\section*{Gaunt coefficients by Gauss--Legendre quadrature: a $d$ channel on a Ti site}

\subsection*{1. Conventions}

Spherical harmonics carry the Condon--Shortley phase. With $x=\cos\theta$,
\begin{equation}
Y_{lm}(\theta,\varphi)=\frac{1}{\sqrt{2\pi}}\,\Theta_{lm}(x)\,e^{im\varphi},
\qquad \int_{-1}^{1}\Theta_{lm}^2\,dx=1 .
\end{equation}
For $m\ge 0$,
\begin{equation}
\Theta_{lm}(x)=(-1)^m\sqrt{\frac{2l+1}{2}\frac{(l-m)!}{(l+m)!}}\;(1-x^2)^{m/2}\,\frac{d^mP_l}{dx^m},
\qquad \Theta_{l,-m}=(-1)^m\Theta_{lm}.
\end{equation}
The Gaunt coefficient is the integral of three harmonics, none of them conjugated. Integration over $\varphi$ gives
\begin{equation}
G=\int Y_{l_1m_1}Y_{l_2m_2}Y_{l_3m_3}\,d\Omega
=\frac{\delta_{m_1+m_2+m_3,0}}{\sqrt{2\pi}}\int_{-1}^{1}f(x)\,dx,
\qquad f=\Theta_{l_1m_1}\Theta_{l_2m_2}\Theta_{l_3m_3}.
\label{gaunt}
\end{equation}
Write $L=l_1+l_2+l_3$.

\subsection*{2. General statement}

\textbf{Claim.} Let $m_1+m_2+m_3=0$. An $N$-point Gauss--Legendre rule with $2N-1\ge L$ gives $G$ exactly in exact arithmetic.

\textbf{Step 1: $f$ is a polynomial of degree $L$.} Each factor is $(1-x^2)^{|m_i|/2}$ times a polynomial of degree $l_i-|m_i|$. Since $|m_i|$ and $m_i$ have the same parity, $M=\sum_i|m_i|$ is even. So $(1-x^2)^{M/2}$ is a polynomial of degree $M$, and the total degree is $M+(L-M)=L$.

\textbf{Step 2: the rule.} Let $x_i$ be the $N$ distinct zeros of $P_N$ in $(-1,1)$, $\ell_i$ the Lagrange polynomials on them, and $w_i=\int_{-1}^{1}\ell_i\,dx$. Write
\begin{equation}
Q_N[f]=\sum_{i=1}^{N}w_i f(x_i).
\end{equation}
If $\deg f\le 2N-1$, division by $P_N$ gives $f=P_Ns+r$ with $\deg s,\deg r\le N-1$. Orthogonality removes $\int P_Ns\,dx$, and $P_N(x_i)=0$ removes $Q_N[P_Ns]$. Interpolation reproduces $r$, so $Q_N[f]=Q_N[r]=\int r\,dx=\int f\,dx$. This proves the claim.

\textbf{Step 3: positive weights.} The polynomial $\ell_i^2$ has degree $2N-2$, so the rule integrates it exactly: $w_i=\int_{-1}^{1}\ell_i^2\,dx>0$.

\textbf{Step 4: one point fewer.} Let $L\ge2$ be even and $N=L/2$. Let $a$ be the coefficient of $x^{L}$ in $f$, and $p_N$ the monic multiple of $P_N$. Then $f-a\,p_N^2$ has degree at most $2N-1$, and $Q_N[p_N^2]=0$. Hence
\begin{equation}
\int_{-1}^{1}f\,dx-Q_N[f]=a\,h_N,\qquad
h_N=\int_{-1}^{1}p_N^2\,dx=\frac{2^{2N+1}(N!)^4}{(2N+1)\,[(2N)!]^2}.
\label{miss}
\end{equation}
As $a\neq0$, this rule fails, while $N=L/2+1$ succeeds. For odd $L$, $f$ is odd, and both the integral and the symmetric rule give zero.

\subsection*{3. Rounding error}

Premises: each arithmetic operation has relative error at most $u$; the stored $w_i$, $\Theta_{l_km_k}(x_i)$ and $1/\sqrt{2\pi}$ are correctly rounded; there is no overflow or underflow; $(N+8)u<1$; $m_1+m_2+m_3=0$ and $2N-1\ge L$, so that the rule is exact for $f$.

A term of the sum collects at most five storage errors, four from multiplications and $N-1$ from additions. It is therefore multiplied by at most $N+8$ factors $1+\delta$ with $|\delta|\le u$. Summing the deviations gives
\begin{equation}
|\hat G-G|\le \gamma\,S,\qquad
\gamma=\frac{(N+8)u}{1-(N+8)u},\qquad
S=\frac{1}{\sqrt{2\pi}}\sum_i w_i|f(x_i)| .
\label{round}
\end{equation}
The sum $S$ has a bound of its own when the $l_i$ satisfy the triangle condition. The addition theorem gives $|\Theta_{l_3m_3}|/\sqrt{2\pi}\le\sqrt{(2l_3+1)/4\pi}$. The triangle condition gives $2l_1\le L$ and $2l_2\le L$, so the rule integrates $\Theta_{l_1m_1}^2$ and $\Theta_{l_2m_2}^2$ exactly, each to 1. With positive weights, the Cauchy--Schwarz inequality yields
\begin{equation}
S\le\sqrt{\frac{2l_3+1}{4\pi}} .
\label{cap}
\end{equation}
The labels can be permuted, so $l_3$ may be taken as the smallest of the three.

\subsection*{4. Model: five $d$ functions in a quadrupolar potential}

Take a PAW one-centre term for a model Ti site in TiO$_2$. Keep one $d$ channel, with all-electron partial waves $R(r)Y_{2m}$ and pseudo partial waves $\tilde R(r)Y_{2m}$. Of the one-centre potentials keep the components $v(r)Y_{20}$ and $\tilde v(r)Y_{20}$. Inside the augmentation radius $r_c$ the matrix is
\begin{equation}
H_{mm'}=U A_m\delta_{mm'},\qquad
U=\int_0^{r_c}\!\bigl(R^2v-\tilde R^2\tilde v\bigr)r^2dr,\qquad
A_m=\int Y_{2m}^*Y_{20}Y_{2m}\,d\Omega .
\end{equation}
Since $Y_{2m}^*=(-1)^mY_{2,-m}$, $A_m$ is $(-1)^m$ times a Gaunt coefficient with $L=6$. The claim asks for $N=4$.

With $t=x^2$, the integrands $f_m=\Theta_{2m}^2\Theta_{20}$ are
\begin{equation}
\begin{aligned}
f_0&=\sqrt{\tfrac58}\;\tfrac58\,(3t-1)^3,\\
f_{\pm1}&=\sqrt{\tfrac58}\;\tfrac{15}{4}\,t(1-t)(3t-1),\\
f_{\pm2}&=\sqrt{\tfrac58}\;\tfrac{15}{16}\,(1-t)^2(3t-1).
\end{aligned}
\label{fm}
\end{equation}
All are cubic in $t$, hence of degree 6 in $x$.

\textbf{Four-point rule.} $P_4=0$ reads $t^2=\tfrac67t-\tfrac{3}{35}$. The weights follow from exactness for $1$ and $x^2$, that is $w_++w_-=1$ and $w_+t_++w_-t_-=\tfrac13$:
\begin{equation}
t_\pm=\frac{15\pm2\sqrt{30}}{35},\qquad w_\pm=\frac{18\mp\sqrt{30}}{36}.
\end{equation}
The nodes are $x=\pm\sqrt{t_+},\ \pm\sqrt{t_-}$. Define $\mu_k=2(w_+t_+^k+w_-t_-^k)$, the rule's value for $\int x^{2k}dx$. The equation for $t$ gives
\begin{equation}
\mu_{k+2}=\tfrac67\mu_{k+1}-\tfrac{3}{35}\mu_k,\qquad
\mu_0=2,\quad \mu_1=\tfrac23,\quad \mu_2=\tfrac25,\quad \mu_3=\tfrac27 .
\end{equation}
These equal $2/(2k+1)$ through $k=3$, which is all that \eqref{fm} needs. At $k=4$ the rule gives 0.21061 instead of $2/9$, and the difference is $h_4$ of \eqref{miss}.

\textbf{Coefficients.} Expand the cubics, insert the moments and divide by $\sqrt{2\pi}$. With $\kappa=\sqrt{5/(16\pi)}$,
\begin{equation}
A_0=\tfrac47\kappa,\qquad A_{\pm1}=\tfrac27\kappa,\qquad A_{\pm2}=-\tfrac47\kappa .
\label{A}
\end{equation}
The model energies are $E_m=UA_m$, and the total splitting is $E_0-E_{\pm2}=\tfrac87\kappa U$.

\subsection*{5. The same model with three points}

The three-point rule has nodes $0,\pm\sqrt{3/5}$ and weights $\tfrac89,\tfrac59,\tfrac59$. It gives
\begin{equation}
A_0^{(3)}=-\tfrac15\kappa,\qquad A_{\pm1}^{(3)}=\tfrac45\kappa,\qquad A_{\pm2}^{(3)}=-\tfrac{7}{10}\kappa .
\end{equation}
Compare with \eqref{miss}: $h_3=\tfrac{8}{175}$, and the coefficients of $x^6$ in $f_m$ are $\sqrt{5/8}$ times $\tfrac{135}{8},-\tfrac{45}{4},\tfrac{45}{16}$ for $|m|=0,1,2$. The predicted differences are
\begin{equation}
A_m-A_m^{(3)}=\kappa\left\{\tfrac{27}{35},\,-\tfrac{18}{35},\,\tfrac{9}{70}\right\},
\end{equation}
in agreement with the two sets of values.

The integrand $f_0$ lies above $f_0-a\,p_3^2$ everywhere except at the three nodes, where the two curves touch; both are plotted against $x$, with $a$ the coefficient of $x^6$ in $f_0$. The three-point rule cannot tell them apart and returns the exact integral of the lower one. The area between the curves is the missing part $a\,h_3$.

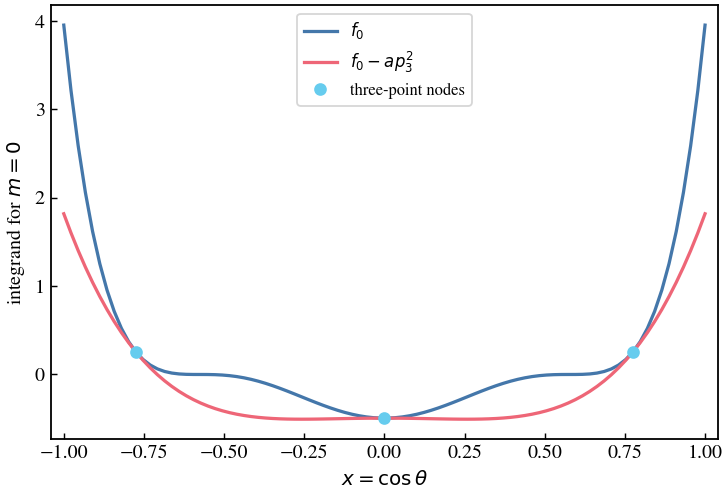

For an assumed radial integral $U=1$ eV:

\begin{center}
\begin{tabular}{crrrrr}
$|m|$ & $A_m$ & $A_m^{(3)}$ & $S_m$ & $E_m$ (meV) & $E_m^{(3)}$ (meV)\\ \hline
0 & $0.1802$ & $-0.0631$ & $0.3236$ & $180.2$ & $-63.1$\\
1 & $0.0901$ & $0.2523$ & $0.2961$ & $90.1$ & $252.3$\\
2 & $-0.1802$ & $-0.2208$ & $0.2139$ & $-180.2$ & $-220.8$
\end{tabular}
\end{center}

The three-point rule reverses the sign of $E_0$ and puts $E_{\pm1}$ on top, where the four-point rule puts $E_0$. The splitting $E_0-E_{\pm2}$ is 360.4 meV with four points and 157.7 meV with three.

\textbf{The trace does not reveal the error.} Both sets satisfy $\sum_mA_m=0$. By the addition theorem $\sum_m\Theta_{2m}^2=\tfrac52$, so the summed integrand is $\tfrac52\Theta_{20}$, of degree 2. Three points integrate it exactly although they fail for each term.

\textbf{Rounding.} The column $S_m$ belongs to the four-point rule. Its entries lie below the bound \eqref{cap}, which is $\sqrt{5/4\pi}=0.6308$. For $N=4$ and $u=2^{-53}$, \eqref{round} bounds the relative error $|\hat A_m-A_m|/|A_m|$ by 21.5$\,u$, 39.4$\,u$ and 14.2$\,u$ for $|m|=0,1,2$. The factor $S_m/|A_m|$ measures the cancellation between the outer and inner nodes, where $3t-1$ has opposite signs.

\subsection*{6. Unequal $m$: the square roots cancel}

Take $l_1=l_2=l_3=2$ and $(m_1,m_2,m_3)=(1,1,-2)$. Each $\Theta_{21}=-\tfrac{\sqrt{15}}{2}\,x\sqrt{1-x^2}$ contains a square root. The product does not:
\begin{equation}
f=\Theta_{21}^2\,\Theta_{2,-2}=\tfrac{15\sqrt{15}}{16}\,t(1-t)^2 .
\end{equation}
The same moments give
\begin{equation}
G=\frac{1}{\sqrt{2\pi}}\,\frac{15\sqrt{15}}{16}\,(\mu_1-2\mu_2+\mu_3)=\frac17\sqrt{\frac{15}{2\pi}}=0.2207.
\end{equation}

\subsection*{7. All multipoles of the $d$ channel}

Replace $Y_{20}$ by $Y_{40}$. Then $L=8$, and the claim asks for $N=5$. The four-point rule fails completely: its nodes are the zeros of $P_4$, and $\Theta_{40}\propto P_4$, so it returns zero for every $m$. The coefficients themselves are
\begin{equation}
B_m=\int Y_{2m}^*Y_{40}Y_{2m}\,d\Omega=\frac{1}{\sqrt\pi}\left\{\tfrac37,\,-\tfrac27,\,\tfrac1{14}\right\}
\quad\text{for } |m|=0,1,2 ,
\end{equation}
with $B_0=0.2418$. By \eqref{miss} the missing part is $a\,h_4/\sqrt{2\pi}$, here the whole of $B_m$.

The triangle condition limits the multipoles of a pair $(l_1,l_2)$ to $l_3\le l_1+l_2$, so $L\le2(l_1+l_2)$. One rule with
\begin{equation}
N=l_1+l_2+1
\end{equation}
therefore serves all of them. For the $d$ channel, five points give every Gaunt coefficient with $l_1=l_2=2$ and $l_3\le4$ exactly in exact arithmetic.